**Inner fringe capacitance between double gates and a source plane**

Two gates that face each other across an undoped body share that body with the source junction. Field lines leave the inner surfaces of the gates, run through the body and end on the source face. The charge they induce there per unit of gate voltage is the inner fringe capacitance. For a long body treated as a uniform dielectric, it has a closed form.

**1. Premises and conventions**

The cross-section is the xy plane. The source face is the plane x = 0, and the body extends over x > 0. The gates are the half-lines y = 0 and y = T with x > 0. All charges and capacitances are per unit width, the width being measured perpendicular to the xy plane. For a fin with gates on its two side walls, this width is the fin height. The following premises define the model.

(P1) The device is in subthreshold and the body is undoped. Mobile and fixed charge in the body are set to zero, so the potential φ obeys Laplace's equation.

(P2) The body is long. It is represented by a semi-infinite strip, and φ remains bounded as x → ∞.

(P3) Gates and source face are equipotentials. The source face has φ = 0 and both gates have φ = V. Here V is the electrostatic potential difference between the gate surfaces and the source face. It differs from the applied gate-source voltage by a constant set by the electrode materials, so a change of V equals the change of the applied voltage.

(P4) The semiconductor has thickness t_s and permittivity ε. On each side lies a gate dielectric of thickness t_ox and permittivity ε_ox. Each dielectric layer is replaced by a layer of permittivity ε and thickness

a = (ε/ε_ox) t_ox.  (1)

The gate spacing in the resulting uniform strip is

T = t_s + 2a.  (2)

(P5) The plane x = 0 is held at φ = 0 over the full interval 0 < y < T. The flux counted in the capacitance is the part that lands on the semiconductor, a < y < T − a.

**2. What the thickness scaling preserves**

Let s be the physical distance from the lower gate inside its dielectric layer, 0 < s < t_ox, and let λ = ε/ε_ox. The scaled coordinate in the strip is y = λs. Since ∂/∂y = (1/λ) ∂/∂s, the normal displacement has the magnitude

ε |∂φ/∂y| = (ε/λ) |∂φ/∂s| = ε_ox |∂φ/∂s|.

The normal displacement at the interface with the semiconductor is therefore that of a layer with permittivity ε_ox. For a field normal to the layer, the capacitance per area is also preserved, because ε/a = ε_ox/t_ox.

The tangential direction behaves differently. Laplace's equation in the strip, multiplied by ελ, becomes in the physical coordinate

ελ ∂²φ/∂x² + (ε/λ) ∂²φ/∂s² = 0.

This is the equation of an anisotropic layer with normal permittivity ε/λ = ε_ox and tangential permittivity ελ = ε²/ε_ox. Premise P4 thus amounts to giving the dielectric this tangential permittivity. The same argument applies to the upper layer, with s measured from the upper gate.

**3. The potential in the strip**

Define u = V − φ. Then u is harmonic, vanishes on both gates and equals V on the source face. Separation of variables gives the functions sin(nπy/T) exp(−nπx/T), n = 1, 2, 3, …, which vanish on the gates and decay into the body. The coefficients follow from the sine expansion of the constant V on 0 < y < T:

b_n = (2/T) ∫₀ᵀ V sin(nπy/T) dy = 2[1 − cos(nπ)]V/(nπ).

They are zero for even n and [4/(nπ)]V for odd n. Hence, for x > 0,

u = V Σ_(n odd) [4/(nπ)] sin(nπy/T) exp(−nπx/T).  (3)

To sum the series, write ξ = πx/T, η = πy/T and z = exp(−ξ + iη). For x > 0 we have |z| < 1, and

Σ_(n odd) zⁿ/n = ½ ln[(1 + z)/(1 − z)].

Each term of (3) is (4/π)V times the imaginary part of zⁿ/n, so

u = (2/π)V arg[(1 + z)/(1 − z)].

Multiplying numerator and denominator by 1 − z*, where z* is the complex conjugate of z, gives

(1 + z)/(1 − z) = [1 − |z|² + 2i Im z]/|1 − z|².

The real part is positive, so the argument is the arctangent of the ratio of imaginary to real part:

2 Im z/(1 − |z|²) = 2 exp(−ξ) sin η/[1 − exp(−2ξ)] = sin η/sinh ξ.

Therefore u = (2/π)V arctan(sin η/sinh ξ). For positive p, arctan p + arctan(1/p) = π/2. With φ = V − u this yields

φ(x, y) = (2/π)V arctan[sinh(πx/T)/sin(πy/T)].  (4)

The boundary values can be read from (4). As x → 0 at fixed y between the gates, the argument of the arctangent tends to zero and φ → 0. As y → 0 or y → T at fixed x > 0, the argument tends to +∞ and φ → V. As x → ∞, again φ → V. The function is harmonic because u is the imaginary part of an analytic function, and it is bounded between 0 and V.

The boundary potential jumps at the two corners (0, 0) and (0, T). The maximum principle for bounded harmonic functions, in the form that permits finitely many exceptional boundary points including infinity, shows that the difference of two bounded solutions is zero. Equation (4) is thus the solution of the stated problem.

**4. Charge density on the source face**

Differentiation of (4) gives

∂φ/∂x = (2/T)V cosh ξ sin η/(sinh²ξ + sin²η),  (5)

∂φ/∂y = −(2/T)V sinh ξ cos η/(sinh²ξ + sin²η).  (6)

At x = 0, equation (5) becomes

∂φ/∂x = (2/T)V/sin(πy/T).

The field component is E_x = −∂φ/∂x. For V > 0 it points towards the source. The normal pointing from the source into the body is +x, so Gauss's law gives the surface charge density

σ_S(y) = εE_x(0, y) = −2εV/[T sin(πy/T)].  (7)

The charge density has its smallest magnitude, 2ε|V|/T, at the middle of the face and grows towards both gates. Near y = 0 its magnitude behaves as 2ε|V|/(πy), whose integral down to y = 0 diverges logarithmically. The finite distance a between the semiconductor and each gate keeps the counted charge finite.

**5. The capacitance**

Let Q_S be the charge per unit width on the part a < y < T − a of the source face. The inner fringe capacitance is defined as

C_if = −dQ_S/dV,

the sign making it positive. Since Q_S is proportional to V,

C_if = (2ε/T) ∫ dy/sin(πy/T), from y = a to y = T − a.  (8)

An antiderivative follows from

d/dy ln tan(½πy/T) = (½π/T)/[sin(½πy/T) cos(½πy/T)] = (π/T)/sin(πy/T).

Thus

C_if = (2ε/π) [ln tan(½π(T − a)/T) − ln tan(½πa/T)].

Because ½π(T − a)/T = ½π − ½πa/T, the first tangent equals cot(½πa/T). The second logarithm, with its minus sign, equals the same quantity. The result is

**C_if = (4ε/π) ln cot(½πa/T), with 0 < a < T/2.**  (9)

This is the capacitance per unit width between the source face and both gates together.

**6. The same charge counted on the gates**

The flux in (9) can be traced back to the gates. On the mid-plane y = T/2, cos η = 0, so (6) gives E_y = 0. No flux crosses this plane. The lower half of the source face therefore exchanges flux with the lower gate, and the upper half with the upper gate.

The field line that reaches the source at (0, a) separates counted from uncounted flux. Consider the curve

cos(πy/T) = cos(πa/T) cosh(πx/T).  (10)

It passes through (0, a). Differentiating along it and eliminating cos(πa/T) with (10) gives

dy/dx = −sinh ξ cos η/(cosh ξ sin η).

By (5) and (6) this is the ratio E_y/E_x, so the curve is a field line. It meets the lower gate, y = 0, at a distance x_g from the source plane, where cosh(πx_g/T) = 1/cos(πa/T). The half-angle relation tanh²(p/2) = (cosh p − 1)/(cosh p + 1) then gives

tanh²(½πx_g/T) = [1 − cos(πa/T)]/[1 + cos(πa/T)] = tan²(½πa/T),

and hence

tanh(½πx_g/T) = tan(½πa/T).  (11)

On the lower gate the surface charge density is εE_y(x, 0) = 2εV/[T sinh(πx/T)]. An antiderivative of 1/sinh(πx/T) is (T/π) ln tanh(½πx/T), which vanishes as x → ∞. The charge on the lower gate beyond any distance L is therefore

Q_G(L) = (2εV/π) ln coth(½πL/T).  (12)

For L = x_g, equation (11) turns this into (2εV/π) ln cot(½πa/T). The upper gate carries the same charge by symmetry. Their sum is C_if V, in agreement with (9). Each gate contributes half of the capacitance, and the contributing gate surface begins at x_g.

Equation (12) also shows where along the gates the capacitance originates. For L ≥ x_g, the share of the counted flux that leaves the gates beyond L is

S(L) = ln coth(½πL/T)/ln cot(½πa/T).  (13)

For large L the numerator approaches 2 exp(−πL/T), so the share decays with the length T/π.

**7. Limits in the layer thicknesses**

Equation (2) gives a/T = 1/(2 + t_s/a). Since the cotangent in (9) decreases with a/T, the capacitance at fixed ε rises with the ratio t_s/a.

For a/T → 0, tan(½πa/T) approaches ½πa/T, and

C_if → (4ε/π) ln[(2/π)(T/a)].

In this limit, doubling T at fixed a adds (4ε/π) ln 2 to the capacitance.

For t_s/a → 0, the semiconductor occupies a narrow interval at the middle of the face. There sin(πy/T) → 1, so (8) gives C_if → 2εt_s/T. Since T → 2a and ε/a = ε_ox/t_ox,

C_if → εt_s/a = ε_ox t_s/t_ox.

The full capacitance lies below both limiting forms, approaching the linear one for a thin semiconductor and the logarithmic one for a thick semiconductor. Plotted is C_if/ε from (9) against t_s/a, the only parameter on which this ratio depends, together with the two limits; both axes are logarithmic.

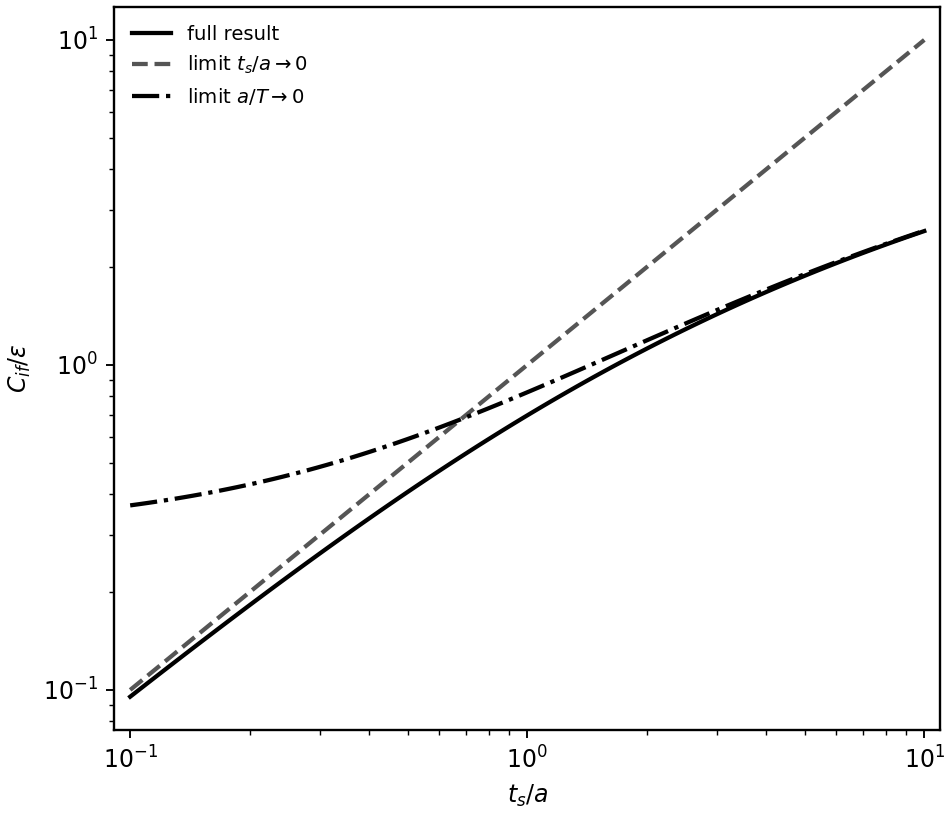

**8. Numerical illustration: a silicon fin in subthreshold**

Consider a silicon fin of thickness t_s = 8 nm with a gate oxide of thickness t_ox = 1 nm on each side wall. The relative permittivity of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). The oxide is a model dielectric with an assumed relative permittivity of 4, and the fin has an assumed height of 50 nm. The numerical results belong to this model.

Equation (1) gives the scaled dielectric thickness

a = 11.7 × 1 nm/4 = 2.92 nm,

and (2) gives the gate spacing of the uniform strip

T = 8 nm + 2a = 13.8 nm.

The argument of the cotangent is ½πa/T = 0.332, and ln cot(½πa/T) = 1.07. With ε equal to 11.7 times the vacuum permittivity, equation (9) yields

C_if = 1.41 × 10⁻¹⁰ F/m

per unit fin height. Multiplication by the assumed height gives 7.03 × 10⁻¹⁸ F for the source end of the fin, both gates included.

By (11), the flux that reaches the silicon part of the source face leaves the gates at distances greater than x_g = 3.17 nm from the source plane. By (13), the share that leaves them beyond 30 nm is 0.21 percent. The decay length T/π is 4.41 nm.

According to section 2, the scaled layer represents a dielectric with relative permittivity 4 normal to the gate and 34.2 along it. The capacitance found here is that of the fin with this anisotropic layer, an equipotential source plane and a charge-free, semi-infinite body.